\section*{The quantity sought}

A model layer of compressive Si$_{0.7}$Ge$_{0.3}$ on (001) Si at 400 K holds $n=$ 2 × 10²⁰ cm$^{-3}$ conduction electrons. How far does the valley splitting raise the Fermi level above the lowest conduction edge, compared with the same layer without splitting?

In-plane compression gives $\varepsilon_{xx}=\varepsilon_{yy}<0$ and $\varepsilon_{zz}>0$. Apart from a common shift, a $\Delta$ valley on axis $j$ moves by $\Xi_u\varepsilon_{jj}$, with $\Xi_u>0$ in this model. The four in-plane valleys, $\Delta_4$, therefore lie below the two $\Delta_2$ valleys by $D=\Xi_u(\varepsilon_{zz}-\varepsilon_{xx})$.

The assumed splitting is $D=$ 190 meV. The valleys are parabolic, with assumed longitudinal and transverse masses of 0.9 and 0.2 electron masses, unchanged by strain. The density $n$ is held fixed. Define
\begin{equation}
\delta=\frac{D}{k_BT},\qquad \eta=\frac{E_F-E_{\mathrm{low}}}{k_BT},
\end{equation}
where $E_{\mathrm{low}}$ is the lowest conduction edge. The subscripts $u$ and $s$ mark the unsplit and split layers. With two spins and six valleys, the unsplit density of states is
\begin{equation}
N_0=12\left(\frac{2\pi k_BT}{h^2}\right)^{3/2}\sqrt{m_l}\,m_t .
\end{equation}
Here it equals 4.40 × 10¹⁹ cm$^{-3}$.

\section*{Wrong attempt: the ratio in a degenerate layer}

\textbf{This solution is wrong.} For Boltzmann statistics, each lower valley contributes a weight 1 and each upper valley a weight $e^{-\delta}$. With $\Delta_4$ lower, the ratio of effective densities of states is
\begin{equation}
R_0=\frac{N_{c,s}}{N_{c,u}}=\frac{4+2e^{-\delta}}{6}=\frac{2+e^{-\delta}}{3}.
\end{equation}
(With $\Delta_2$ lower, the same count gives $[1+2e^{-\delta}]/3$.) Here $R_0=$ 0.668. Equal electron densities are then written as
\begin{equation}
N_0e^{\eta_u}=R_0N_0e^{\eta_s}
\quad\Longrightarrow\quad
\eta_s-\eta_u=-\ln R_0 .
\end{equation}
The attempt concludes that the Fermi level rises by $-k_BT\ln R_0=$ 13.9 meV.

\section*{The symptom}

Count the electrons with Fermi--Dirac statistics. Let
\begin{equation}
F(\eta)=\frac{2}{\sqrt{\pi}}\int_0^\infty
\frac{\sqrt{t}\,dt}{1+e^{t-\eta}} .
\end{equation}
The unsplit layer obeys $n=N_0F(\eta_u)$, which puts its Fermi level 105 meV above the edge. Adding the claimed rise gives 118 meV in the split layer.

At that level, the four lower and two upper valleys together hold 1.58 × 10²⁰ cm$^{-3}$. The count falls short of $n$ by 21.0 percent, although $n$ was held fixed.

\section*{The faulty line}

The fault is the equality $N_0e^{\eta_u}=R_0N_0e^{\eta_s}$. It replaces the Fermi function $f=1/(1+e^{t-\eta})$ by $e^{\eta-t}$, which requires $e^{\eta-t}\ll1$ for every $t\geq0$, hence $e^\eta\ll1$. In this layer $\eta_u=$ 3.03, so the premise fails.

Replacing the exponentials by $F$ while keeping $R_0$ does not complete the repair. For $\delta>0$,
\begin{equation}
\frac{1}{1+e^{t-\eta+\delta}}-\frac{e^{-\delta}}{1+e^{t-\eta}}
=\frac{1-e^{-\delta}}{(1+e^{t-\eta+\delta})(1+e^{t-\eta})}>0 .
\end{equation}
Integration gives $F(\eta-\delta)>e^{-\delta}F(\eta)$. The upper valleys thus hold more electrons than $R_0F(\eta)$ assigns to them. That half-repair puts the Fermi level too high by 1.52 meV.

\section*{The mended derivation}

Give each group of valleys its own Fermi integral:
\begin{equation}
n=\frac{N_0}{3}\left[2F(\eta_s)+F(\eta_s-\delta)\right].
\end{equation}
Equating this to the unsplit density gives the condition that replaces the faulty line:
\begin{equation}
2F(\eta_s)+F(\eta_s-\delta)=3F(\eta_u).
\end{equation}
Both sides increase with their own $\eta$, so each density fixes one Fermi level. Numerical solution gives $\eta_s=$ 4.09, or 141 meV above the $\Delta_4$ edge. The correct rise is 36.5 meV.

The density ratio at a common $\eta$ is
\begin{equation}
R(\eta)=\frac{2F(\eta)+F(\eta-\delta)}{3F(\eta)} .
\end{equation}
For $\eta\to-\infty$, $F(\eta)\to e^\eta$ and $R(\eta)\to R_0$. The familiar ratio is recovered under its nondegenerate premise.

This recovery of $R_0$ appears when the electron density is plotted against the Fermi level, with $T=$ 400 K and $D=$ 190 meV held fixed: at low density the split curve nearly coincides with the unsplit curve shifted by $-k_BT\ln R_0$. At higher density the split curve lies to the right of the shifted one. Along the line at the layer's density $n$, the horizontal distance from the unsplit to the split curve is the correct rise of 36.5 meV, while the shifted curve gives only 13.9 meV.

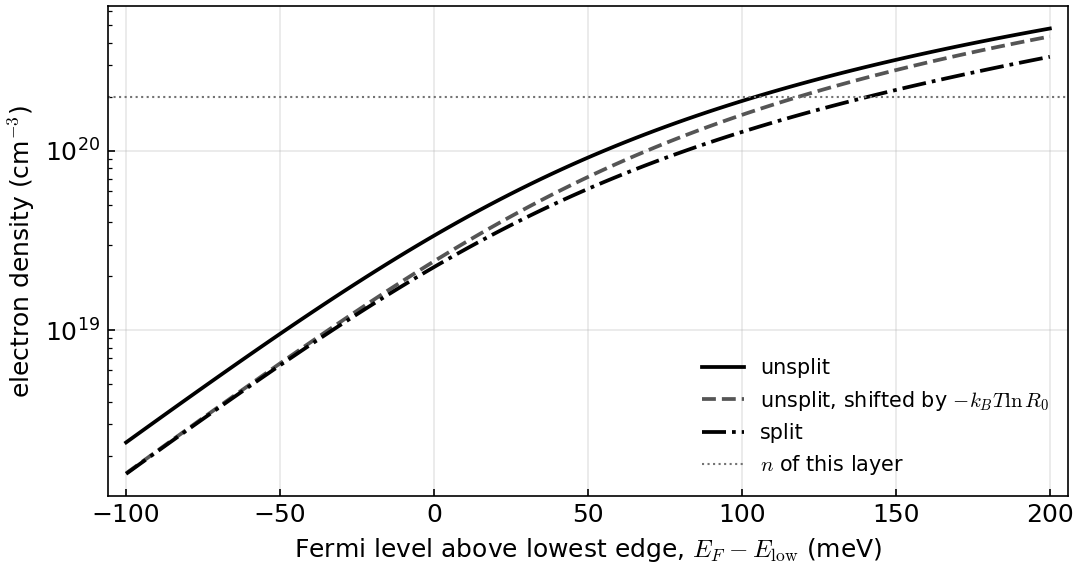

\section*{Size of the error}

The wrong attempt places the Fermi level too low by 22.6 meV. It finds 38.1 percent of the correct rise.

The main cause is the slower growth of $F$. Since $\partial f/\partial\eta=f(1-f)<f$, it follows that $F'(\eta)<F(\eta)$. Raising $F$ by the factor $1/R_0$ therefore takes a larger step in $\eta$ than $-\ln R_0$. The extra upper-valley electrons reduce the required step, but in this model they do not cancel the difference.

For a degenerate layer, solve the two-group density equation directly; use $R_0$ when $e^\eta\ll1$ in both layers.